\section*{Kittel resonance and Gilbert line width of an ellipsoid}

\subsection*{Problem}

A ferromagnetic ellipsoid is saturated along one of its principal axes by a static field and is driven by a weak transverse microwave field. Its magnetisation obeys the Landau--Lifshitz--Gilbert equation.

\begin{enumerate}
\item[(a)] Find the condition for the saturated state to be stable.
\item[(b)] Linearise the equation of motion about this state.
\item[(c)] Find the resonance frequency without damping.
\item[(d)] Find the decay rate of the free precession with damping.
\item[(e)] Find the susceptibility and the absorbed power.
\item[(f)] Find the line width when the frequency is swept at fixed field.
\item[(g)] Find the line width when the field is swept at fixed frequency.
\item[(h)] Relate the two widths and specialise them to simple shapes.
\item[(i)] Evaluate the results for a model of a permalloy film magnetised in its plane.
\end{enumerate}

\subsection*{Premises and conventions}

SI units are used. The fields $\mathbf H$ and the magnetisation $\mathbf M$ are measured in A/m, so that $\mu_0\mathbf H$ and $\mu_0\mathbf M$ are in tesla. The right-handed axes $x,y,z$ are the principal axes of the ellipsoid. A dot denotes a time derivative. Oscillating quantities are the real parts of complex amplitudes multiplied by $e^{-i\omega t}$, with $\omega$ an angular frequency. A line width is the full width at half maximum (FWHM) of the absorbed power.

\begin{enumerate}
\item[P1.] The magnetisation is uniform and has the fixed length $M_s$. The exchange energy is then a constant. There is no anisotropy other than that of the shape.
\item[P2.] The field of the magnetisation is magnetostatic; eddy currents and radiation are excluded. By the theorem of magnetostatics for a uniformly magnetised ellipsoid, the demagnetising field inside is uniform and equals $-(N_xM_x,\,N_yM_y,\,N_zM_z)$, with $N_i\ge0$ and $N_x+N_y+N_z=1$.
\item[P3.] The applied field is uniform and equals $H\hat{\mathbf z}+\mathbf h(t)$, with $\mathbf h$ in the $xy$ plane. The drive $\mathbf h$ and the transverse magnetisation are kept to first order in the equation of motion.
\item[P4.] The gyromagnetic ratio is taken positive, $\gamma=g\mu_B/\hbar$, where $g$ is the $g$ factor and $\mu_B$ the Bohr magneton. The angular momentum density of the electrons is $-\mathbf M/\gamma$. Damping has the Gilbert form, with a constant $\alpha>0$ that depends on neither frequency nor field.
\end{enumerate}

The torque per volume, $\mu_0\mathbf M\times\mathbf H_{\rm eff}$, is the rate of change of $-\mathbf M/\gamma$. With the damping term of P4 added, this is the Landau--Lifshitz--Gilbert equation
\begin{equation}\label{llg}
\dot{\mathbf M}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{\rm eff}
+\frac{\alpha}{M_s}\,\mathbf M\times\dot{\mathbf M},
\end{equation}
in which, by P1 to P3,
\begin{equation}\label{heff}
\mathbf H_{\rm eff}=\bigl(h_x-N_xM_x,\;h_y-N_yM_y,\;H-N_zM_z\bigr).
\end{equation}
Both terms on the right of \eqref{llg} are perpendicular to $\mathbf M$. Hence $\mathbf M\cdot\dot{\mathbf M}=0$, and the equation preserves the length $M_s$, as P1 requires.

\subsection*{(a) Energy and stability}

The energy per volume in the static field is the sum of the Zeeman and demagnetising energies,
\begin{equation}\label{energy}
E=-\mu_0HM_z+\frac{\mu_0}{2}\bigl(N_xM_x^2+N_yM_y^2+N_zM_z^2\bigr),
\end{equation}
so that $\mu_0\mathbf H_{\rm eff}=-\partial E/\partial\mathbf M+\mu_0\mathbf h$. Write $M_x=m_x$ and $M_y=m_y$. The fixed length gives $M_z^2=M_s^2-m_x^2-m_y^2$, and to second order $M_z=M_s-(m_x^2+m_y^2)/2M_s$. Inserting these in \eqref{energy} gives, to the same order,
\begin{equation}\label{quad}
E=E_0+\frac{\mu_0}{2M_s}\bigl(H_1m_x^2+H_2m_y^2\bigr),
\end{equation}
where $E_0$ is the energy of the saturated state and
\begin{equation}\label{stiff}
H_1=H+(N_x-N_z)M_s,\qquad H_2=H+(N_y-N_z)M_s .
\end{equation}
These two stiffness fields measure the energy cost of a tilt towards $x$ and towards $y$. The quadratic form is positive definite, and the saturated state is a local minimum of the energy, when
\begin{equation}\label{stable}
H_1>0\quad\text{and}\quad H_2>0 .
\end{equation}
This condition is assumed from here on.

To see that the damping drives the system towards the minimum, write \eqref{llg} as
\begin{equation}
\dot{\mathbf M}=-\gamma\mu_0\,\mathbf M\times
\Bigl(\mathbf H_{\rm eff}-\frac{\alpha}{\gamma\mu_0M_s}\dot{\mathbf M}\Bigr).
\end{equation}
The vector $\dot{\mathbf M}$ is perpendicular to the bracket, so $\mu_0\mathbf H_{\rm eff}\cdot\dot{\mathbf M}=\alpha|\dot{\mathbf M}|^2/\gamma M_s$. The chain rule gives $\dot E=-\mu_0(\mathbf H_{\rm eff}-\mathbf h)\cdot\dot{\mathbf M}$, and therefore
\begin{equation}\label{balance}
\dot E=\mu_0\,\mathbf h\cdot\dot{\mathbf M}-\frac{\alpha}{\gamma M_s}|\dot{\mathbf M}|^2 .
\end{equation}
The first term is the power per volume supplied by the drive, and the second is the loss. Without a drive, $E$ decreases as long as $\mathbf M$ moves, which confirms the sign of the damping term.

\subsection*{(b) Linearised equations}

To first order $\mathbf M=(m_x,m_y,M_s)$, because the change of $M_z$ is of second order. With \eqref{heff}, the transverse components of the torque product are
\begin{equation}
\begin{aligned}
(\mathbf M\times\mathbf H_{\rm eff})_x&=m_y(H-N_zM_s)-M_s(h_y-N_ym_y)=H_2m_y-M_sh_y,\\
(\mathbf M\times\mathbf H_{\rm eff})_y&=M_s(h_x-N_xm_x)-m_x(H-N_zM_s)=-H_1m_x+M_sh_x .
\end{aligned}
\end{equation}
In the damping term, $\mathbf M\times\dot{\mathbf M}=M_s(-\dot m_y,\dot m_x,0)$ to first order. The $z$ component of \eqref{llg} has no first-order terms. Introduce the angular frequencies
\begin{equation}\label{freqs}
\omega_H=\gamma\mu_0H,\qquad \omega_M=\gamma\mu_0M_s,\qquad
\omega_1=\gamma\mu_0H_1,\qquad \omega_2=\gamma\mu_0H_2,
\end{equation}
and the sum
\begin{equation}\label{sum}
S=\omega_1+\omega_2=\gamma\mu_0\bigl[2H+(N_x+N_y-2N_z)M_s\bigr].
\end{equation}
The transverse components of \eqref{llg} become
\begin{equation}\label{lin}
\begin{aligned}
\dot m_x&=-\omega_2m_y+\omega_Mh_y-\alpha\dot m_y,\\
\dot m_y&=\omega_1m_x-\omega_Mh_x+\alpha\dot m_x .
\end{aligned}
\end{equation}
For complex amplitudes, each time derivative is a factor $-i\omega$. Solving the second equation for $\omega_Mh_x$ and the first for $\omega_Mh_y$ gives
\begin{equation}\label{matrix}
\begin{pmatrix}\omega_1-i\alpha\omega&i\omega\\-i\omega&\omega_2-i\alpha\omega\end{pmatrix}
\begin{pmatrix}m_x\\m_y\end{pmatrix}
=\omega_M\begin{pmatrix}h_x\\h_y\end{pmatrix}.
\end{equation}
The determinant of the matrix is
\begin{equation}\label{det}
D=(\omega_1-i\alpha\omega)(\omega_2-i\alpha\omega)-\omega^2
=\omega_1\omega_2-(1+\alpha^2)\omega^2-i\alpha\omega S .
\end{equation}

\subsection*{(c) The Kittel frequency}

Without a drive, \eqref{matrix} has a nonzero solution when $D=0$. For $\alpha=0$ this requires $\omega^2=\omega_1\omega_2$. The positive root $\omega_0$ is the Kittel frequency:
\begin{equation}\label{kittel}
\boxed{\;\omega_0^2=(\gamma\mu_0)^2\bigl[H+(N_x-N_z)M_s\bigr]\bigl[H+(N_y-N_z)M_s\bigr]\;}
\end{equation}
It is real by \eqref{stable}. The first row of \eqref{matrix} then gives $m_y=i(\omega_1/\omega_0)m_x$. For a real amplitude $A$ of $m_x$, the motion is
\begin{equation}\label{ellipse}
m_x(t)=A\cos\omega_0t,\qquad m_y(t)=A\sqrt{\frac{\omega_1}{\omega_2}}\,\sin\omega_0t .
\end{equation}
The magnetisation turns from $+x$ towards $+y$ on an ellipse. On this ellipse $H_1m_x^2+H_2m_y^2=H_1A^2$, so it is a curve of constant energy \eqref{quad}, and its long axis lies along the direction of the smaller stiffness field.

\subsection*{(d) Free decay}

For $\alpha>0$ the condition $D=0$ is the quadratic equation $(1+\alpha^2)\omega^2+i\alpha S\omega-\omega_0^2=0$. Its discriminant is $4(1+\alpha^2)\omega_0^2-\alpha^2S^2$. Since
\begin{equation}\label{ident}
S^2=4\omega_0^2+(\omega_1-\omega_2)^2,
\end{equation}
the roots are $\omega=\pm\Omega-i\Gamma$, with
\begin{equation}\label{decay}
\Omega=\frac{\sqrt{4\omega_0^2-\alpha^2(\omega_1-\omega_2)^2}}{2(1+\alpha^2)},\qquad
\Gamma=\frac{\alpha S}{2(1+\alpha^2)} .
\end{equation}
We now add the premise of a narrow line.

\begin{enumerate}
\item[P5.] At the resonance under study, the parameter $\varepsilon=\alpha S/\omega_0$ satisfies $\varepsilon\ll1$.
\end{enumerate}

Equation \eqref{ident} gives $S\ge2\omega_0$ and $|\omega_1-\omega_2|<S$. Hence $\alpha\le\varepsilon/2$ and $\alpha|\omega_1-\omega_2|<\varepsilon\omega_0$. It follows that $\Omega$ is real and that $\Omega=\omega_0[1+O(\varepsilon^2)]$: damping does not shift the frequency at first order. The time factor is $e^{\mp i\Omega t}e^{-\Gamma t}$, so the amplitude decays with the time constant $1/\Gamma$ and its square with the rate $2\Gamma$. Because the free solutions die away, a periodic drive leads to a steady state.

\subsection*{(e) Susceptibility and absorbed power}

Inverting \eqref{matrix} gives the response to the applied microwave field,
\begin{equation}\label{chi}
\begin{pmatrix}m_x\\m_y\end{pmatrix}
=\frac{\omega_M}{D}
\begin{pmatrix}\omega_2-i\alpha\omega&-i\omega\\i\omega&\omega_1-i\alpha\omega\end{pmatrix}
\begin{pmatrix}h_x\\h_y\end{pmatrix}.
\end{equation}
Take the drive $\mathbf h=h_0\hat{\mathbf x}\cos\omega t$; for a drive along $y$ the indices 1 and 2 are exchanged in what follows. The relevant element is
\begin{equation}\label{chixx}
\chi_{xx}=\chi'+i\chi''=\frac{\omega_M(\omega_2-i\alpha\omega)}{D}.
\end{equation}
Multiply numerator and denominator by the complex conjugate $D^*$. By \eqref{det}, the imaginary part of $(\omega_2-i\alpha\omega)D^*$ is $\alpha\omega[\omega_2S-\omega_0^2+(1+\alpha^2)\omega^2]$, and $\omega_2S-\omega_0^2=\omega_2^2$. Thus
\begin{equation}\label{imchi}
\chi''=\frac{\alpha\omega\,\omega_M\bigl[\omega_2^2+(1+\alpha^2)\omega^2\bigr]}
{\bigl[\omega_0^2-(1+\alpha^2)\omega^2\bigr]^2+\alpha^2\omega^2S^2}.
\end{equation}
The real response is $m_x(t)=h_0(\chi'\cos\omega t+\chi''\sin\omega t)$. In the average of $\mu_0\mathbf h\cdot\dot{\mathbf M}$ over a period, the term in $\chi'$ drops out and $\cos^2\omega t$ gives $1/2$. The absorbed power per volume is therefore
\begin{equation}\label{power}
P=\tfrac12\mu_0\,\omega\,\chi''h_0^2 .
\end{equation}

As a check, $E$ is periodic in the steady state, so by \eqref{balance} $P$ must equal the mean loss, $\alpha\omega^2(|m_x|^2+|m_y|^2)/2\gamma M_s$. Equation \eqref{chi} gives
\begin{equation}
|m_x|^2+|m_y|^2=\frac{\omega_M^2h_0^2}{|D|^2}\bigl[\omega_2^2+(1+\alpha^2)\omega^2\bigr].
\end{equation}
With $\omega_M/\gamma M_s=\mu_0$, the mean loss reproduces \eqref{power} with \eqref{imchi}.

\subsection*{(f) Width in a frequency sweep}

Hold $H$ and $h_0$ fixed, so that $\omega_1$, $\omega_2$, $\omega_0$ and $S$ are constants. Define the reduced detuning
\begin{equation}\label{xi}
\xi=\frac{(1+\alpha^2)\omega^2-\omega_0^2}{\alpha S\omega},
\end{equation}
which increases monotonically with $\omega>0$. The denominator of \eqref{imchi} is $\alpha^2\omega^2S^2(1+\xi^2)$, and so
\begin{equation}\label{pxi}
P=\frac{\mu_0h_0^2\,\omega_M}{2\alpha S^2}\,\frac{G}{1+\xi^2},\qquad
G=\omega_2^2+(1+\alpha^2)\omega^2 .
\end{equation}
Solving \eqref{xi} for the positive frequency gives
\begin{equation}\label{wxi}
\omega(\xi)=\frac{\alpha S\xi+\sqrt{\alpha^2S^2\xi^2+4(1+\alpha^2)\omega_0^2}}{2(1+\alpha^2)} .
\end{equation}
The factor $1/(1+\xi^2)$ is largest at $\xi=0$ and falls to one half at $\xi=\pm1$. The square root in \eqref{wxi} is the same at these two points, so that
\begin{equation}\label{twogamma}
\omega(1)-\omega(-1)=\frac{\alpha S}{1+\alpha^2}=2\Gamma .
\end{equation}

It remains to find the effect of the factor $G$, which varies across the line. For $\xi$ of order one, and with $\alpha\le\varepsilon/2$, equation \eqref{wxi} expands to
\begin{equation}\label{expand}
\frac{\omega}{\omega_0}=1+\frac{\varepsilon\xi}{2}+\frac{\varepsilon^2\xi^2}{8}-\frac{\alpha^2}{2}+O(\varepsilon^3).
\end{equation}
At $\xi=0$ we have $G=\omega_2^2+\omega_0^2$, $dG/d\omega=2(1+\alpha^2)\omega(0)$ and $d\omega/d\xi=\Gamma$. Therefore
\begin{equation}
G=(\omega_2^2+\omega_0^2)\bigl[1+\kappa\xi+O(\varepsilon^2)\bigr],\qquad
\kappa=\frac{\alpha S\,\omega(0)}{\omega_2^2+\omega_0^2}.
\end{equation}
Since $\omega(0)=\omega_0/\sqrt{1+\alpha^2}$ is below $\omega_0$, the coefficient obeys $0<\kappa<\varepsilon$. The line shape is thus $(1+\kappa\xi)/(1+\xi^2)$, up to terms of order $\varepsilon^2$. Its maximum lies at $\xi=\kappa/2+O(\varepsilon^2)$ and has the height $1+O(\varepsilon^2)$. The half-maximum points solve $1+\xi^2=2(1+\kappa\xi)+O(\varepsilon^2)$, which gives
\begin{equation}
\xi_\pm=\kappa\pm1+O(\varepsilon^2).
\end{equation}
At first order both points move by the same amount. Hence $\xi_+-\xi_-=2+O(\varepsilon^2)$ and $\xi_+^2-\xi_-^2=O(\varepsilon)$. Inserted in \eqref{expand}, these give a peak at $\omega_0[1+O(\varepsilon^2)]$ and a width $\omega_0[\varepsilon+O(\varepsilon^3)]$. With $\varepsilon\omega_0=\alpha S$ and \eqref{sum}, the FWHM in frequency is
\begin{equation}\label{dw}
\boxed{\;\Delta\omega=\alpha\gamma\mu_0\bigl[2H+(N_x+N_y-2N_z)M_s\bigr]\;}
\end{equation}
with a relative correction of order $\varepsilon^2$. To this accuracy $\Delta\omega=2\Gamma$: the width equals the decay rate of the squared amplitude found in part (d).

\subsection*{(g) Width in a field sweep}

Now hold $\omega$ and $h_0$ fixed. By \eqref{power}, $P$ is then proportional to $\chi''$. Define the resonance field $H_r$ by $\omega_0(H_r)=\omega$, and let the index $r$ mark values at this field, so that $\omega_{1r}\omega_{2r}=\omega^2$. The difference $\omega_1-\omega_2=(N_x-N_y)\omega_M$ does not depend on the field. Equation \eqref{ident} then fixes $S_r$, whose positive sign is required by \eqref{stable}, and \eqref{sum} gives the field:
\begin{equation}\label{hr}
S_r=\sqrt{4\omega^2+(N_x-N_y)^2\omega_M^2},\qquad
H_r=\frac{S_r}{2\gamma\mu_0}-\frac{N_x+N_y-2N_z}{2}\,M_s .
\end{equation}
Measure the field from resonance by
\begin{equation}
u=\gamma\mu_0(H-H_r),\qquad\text{so that}\qquad
\omega_1=\omega_{1r}+u,\quad \omega_2=\omega_{2r}+u .
\end{equation}
In the matrix \eqref{matrix}, field and damping enter together through the combination $\zeta=u-i\alpha\omega$. The determinant factorises:
\begin{equation}
D=(\omega_{1r}+\zeta)(\omega_{2r}+\zeta)-\omega^2=\zeta(\zeta+S_r).
\end{equation}
The susceptibility \eqref{chixx} splits into partial fractions,
\begin{equation}\label{partial}
\chi_{xx}=\frac{\omega_M(\omega_{2r}+\zeta)}{\zeta(\zeta+S_r)}
=\frac{\omega_M}{S_r}\Bigl(\frac{\omega_{2r}}{\zeta}+\frac{\omega_{1r}}{\zeta+S_r}\Bigr),
\end{equation}
as is verified from $\omega_{2r}(\zeta+S_r)+\omega_{1r}\zeta=S_r(\omega_{2r}+\zeta)$. Its imaginary part is
\begin{equation}\label{lor}
\chi''=\chi_p\bigl[\Lambda(u)+b(u)\bigr],\qquad
\chi_p=\frac{\omega_M\,\omega_{2r}}{\alpha\omega S_r},
\end{equation}
with
\begin{equation}
\Lambda(u)=\frac{\alpha^2\omega^2}{u^2+\alpha^2\omega^2},\qquad
b(u)=\frac{\omega_{1r}}{\omega_{2r}}\,\frac{\alpha^2\omega^2}{(u+S_r)^2+\alpha^2\omega^2}.
\end{equation}
No expansion in $\alpha$ has been made in this part. The resonant term $\Lambda$ is a Lorentzian of unit height centred at $H_r$, and it falls to one half at $u=\pm\alpha\omega$. These points lie inside the stable range \eqref{stable}, because $\alpha\omega=\varepsilon\,\omega_{1r}\omega_{2r}/S_r$ is less than $\varepsilon$ times the smaller of $\omega_{1r}$ and $\omega_{2r}$.

The term $b$ can be bounded. In the stable range $\omega_2>0$, so $u+S_r=\omega_{1r}+\omega_2>\omega_{1r}$, and
\begin{equation}\label{bound}
0<b(u)<\frac{\omega_{1r}}{\omega_{2r}}\,\frac{\alpha^2\omega^2}{\omega_{1r}^2}=\alpha^2 .
\end{equation}
The maximum of $\Lambda+b$ therefore lies between 1 and $1+\alpha^2$, and at a half-maximum point of the sum, $\Lambda$ differs from $1/2$ by less than $\alpha^2$. From $|u|=\alpha\omega\sqrt{1/\Lambda-1}$, these points are $u=\pm\alpha\omega[1+O(\alpha^2)]$. Their separation is $\gamma\mu_0\Delta H$, and the FWHM in field is
\begin{equation}\label{dh}
\boxed{\;\mu_0\Delta H=\frac{2\alpha\omega}{\gamma}\;}
\end{equation}
with a relative correction of order $\alpha^2$. Neither the demagnetising factors nor $M_s$ appear. At a given frequency they set the position $H_r$ and the height $\chi_p$ of the line, while the width is set by $\alpha/\gamma$.

The extrema of the derivative $d\Lambda/du$ lie where $d^2\Lambda/du^2=0$. This second derivative is proportional to $3u^2-\alpha^2\omega^2$, so the extrema are at $u=\pm\alpha\omega/\sqrt3$. The peak-to-peak width of the derivative of the resonant term is thus
\begin{equation}\label{pp}
\Delta H_{pp}=\frac{\Delta H}{\sqrt3}.
\end{equation}

\subsection*{(h) Relation between the widths; simple shapes}

Differentiating $\omega_0^2=\omega_1\omega_2$ with respect to $H$ gives $2\omega_0\,d\omega_0/dH=\gamma\mu_0S$. At the same point of resonance, $\omega=\omega_0$, equations \eqref{dw} and \eqref{dh} are therefore connected by
\begin{equation}\label{slope}
\frac{d\omega_0}{dH}\,\Delta H=\frac{\gamma\mu_0S}{2\omega_0}\cdot\frac{2\alpha\omega_0}{\gamma\mu_0}=\alpha S=\Delta\omega .
\end{equation}
The frequency width and the slope of the resonance curve contain the same shape-dependent factor $S$, which cancels in their ratio $\Delta H$. By \eqref{ident}, the frequency width can also be written
\begin{equation}\label{dw2}
\Delta\omega=\alpha\sqrt{4\omega_0^2+(N_x-N_y)^2\omega_M^2}\;\ge\;2\alpha\omega_0 .
\end{equation}
Equality holds for $N_x=N_y$, which by \eqref{ellipse} is the case of circular precession.

For a sphere, symmetry makes each factor $1/3$. In the limit of an infinitely long circular cylinder, an axial magnetisation produces no magnetic surface charge, so the axial factor is 0 and the other two are $1/2$. In the limit of an infinitely extended film, the two in-plane factors vanish for the same reason, and the factor along the normal is 1. Equations \eqref{kittel} and \eqref{dw} give:

\begin{center}
\begin{tabular}{lccc}
\hline
Shape & $(N_x,N_y,N_z)$ & $\omega_0$ & $\Delta\omega$\\
\hline
Sphere & $(\tfrac13,\tfrac13,\tfrac13)$ & $\omega_H$ & $2\alpha\omega_0$\\
Cylinder, axial field & $(\tfrac12,\tfrac12,0)$ & $\omega_H+\omega_M/2$ & $2\alpha\omega_0$\\
Film, normal field & $(0,0,1)$ & $\omega_H-\omega_M$ & $2\alpha\omega_0$\\
Film, in-plane field & $(0,1,0)$ & $\sqrt{\omega_H(\omega_H+\omega_M)}$ & $\alpha(2\omega_H+\omega_M)$\\
\hline
\end{tabular}
\end{center}

In the order of the rows, the stability condition \eqref{stable} reads $H>0$, $H>-M_s/2$, $H>M_s$ and $H>0$. The field width is \eqref{dh} in all four cases. The Kittel formula \eqref{kittel} rests on P1 to P4 and \eqref{stable}, with the damping set to zero; its use as the position of the absorption peak, and the widths \eqref{dw} and \eqref{dh}, rest on P5 as well.

\subsection*{(i) Numerical illustration: a film magnetised in its plane}

The permalloy film is represented by a model film that obeys P1 to P4, with the assumed parameters $\mu_0M_s=1.0$ T, $g=2.1$ and $\alpha=0.007$. The results are those of this model. The film normal is $y$, so that $(N_x,N_y,N_z)=(0,1,0)$. The static field along $z$ and the drive along $x$ both lie in the plane, and the drive frequency is $f=\omega/2\pi=10$ GHz.

\paragraph{Resonance field.} The gyromagnetic ratio is $\gamma/2\pi=29.39$ GHz/T, so $\omega/\gamma=340.2$ mT. Equation \eqref{hr} gives
\begin{equation}
\mu_0H_r=\sqrt{\Bigl(\frac{\omega}{\gamma}\Bigr)^2+\Bigl(\frac{\mu_0M_s}{2}\Bigr)^2}-\frac{\mu_0M_s}{2}
=104.8\ \mathrm{mT}.
\end{equation}
The stiffness fields are $\mu_0H_1=0.105$ T and $\mu_0H_2=1.105$ T. Both are positive, so \eqref{stable} holds. By \eqref{ellipse}, the in-plane amplitude of the undamped precession is $\sqrt{H_2/H_1}=3.25$ times the amplitude along the normal. The parameter of P5 is $\varepsilon=0.0249$.

\paragraph{Field sweep.} Equation \eqref{dh} gives
\begin{equation}
\mu_0\Delta H=\frac{2\alpha\omega}{\gamma}=4.76\ \mathrm{mT}.
\end{equation}
By \eqref{pp}, the peak-to-peak width of the derivative is $\mu_0\Delta H_{pp}=2.75$ mT. By \eqref{lor}, the height of the resonant term of $\chi''$ is $\chi_p=384$.

\paragraph{Frequency sweep.} With the field held at $H_r$, equation \eqref{dw} gives
\begin{equation}
\Delta f=\frac{\Delta\omega}{2\pi}=\alpha\,\frac{\gamma}{2\pi}\,(2\mu_0H_r+\mu_0M_s)=249\ \mathrm{MHz}.
\end{equation}
This is 1.78 times the width $2\alpha f=140$ MHz of a circular precession at the same frequency. By \eqref{decay}, the free precession amplitude decays with the time constant $1/\Gamma=1.28$ ns.

The plot below shows the width $\Delta f$ of the film against the resonance frequency $f$, with the field set to $H_r$ at each frequency and with $\mu_0M_s=1.0$ T, $g=2.1$ and $\alpha=0.007$ held fixed. As \eqref{dw2} requires, the width lies above the value $2\alpha f$ of a circular precession and approaches it at high frequency, where the ellipse becomes nearly a circle. At low frequency the precession is strongly elliptical, and the width levels off near $\alpha\omega_M/2\pi=206$ MHz as long as P5 still holds.

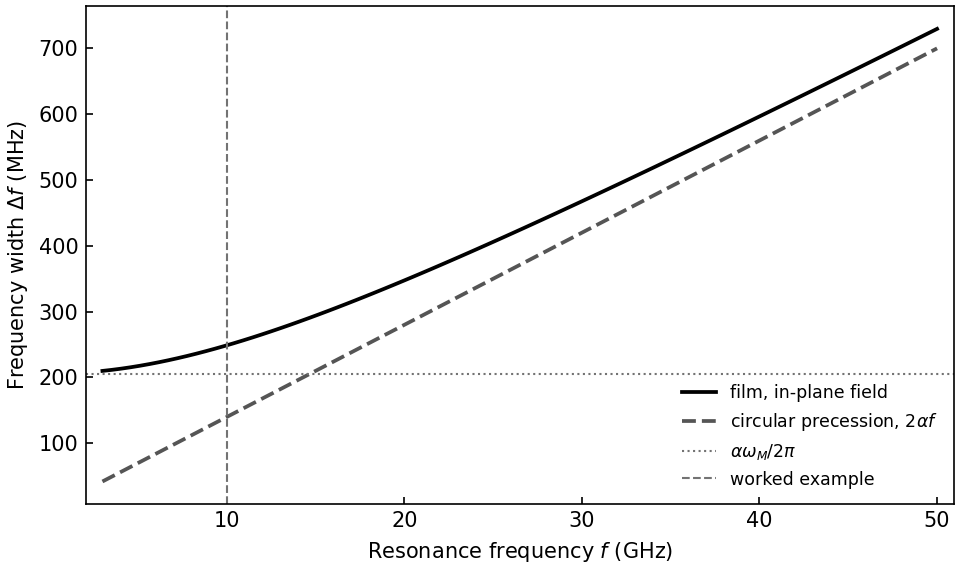

\paragraph{Checks.} The slope of the resonance frequency against $\mu_0H$ is $(\gamma/2\pi)\,S_r/2\omega=52.2$ GHz/T. Multiplied by $\mu_0\Delta H$ it gives 249 MHz, in agreement with \eqref{slope}. Locating the half-maximum points of the power \eqref{power} numerically, with the unexpanded form \eqref{imchi}, gives a field width of 4.7632 mT and a frequency width of 248.86 MHz. Equations \eqref{dh} and \eqref{dw} give 4.7632 mT and 248.86 MHz. The relative differences are smaller than $\alpha^2$ for the field width and smaller than $\varepsilon^2$ for the frequency width.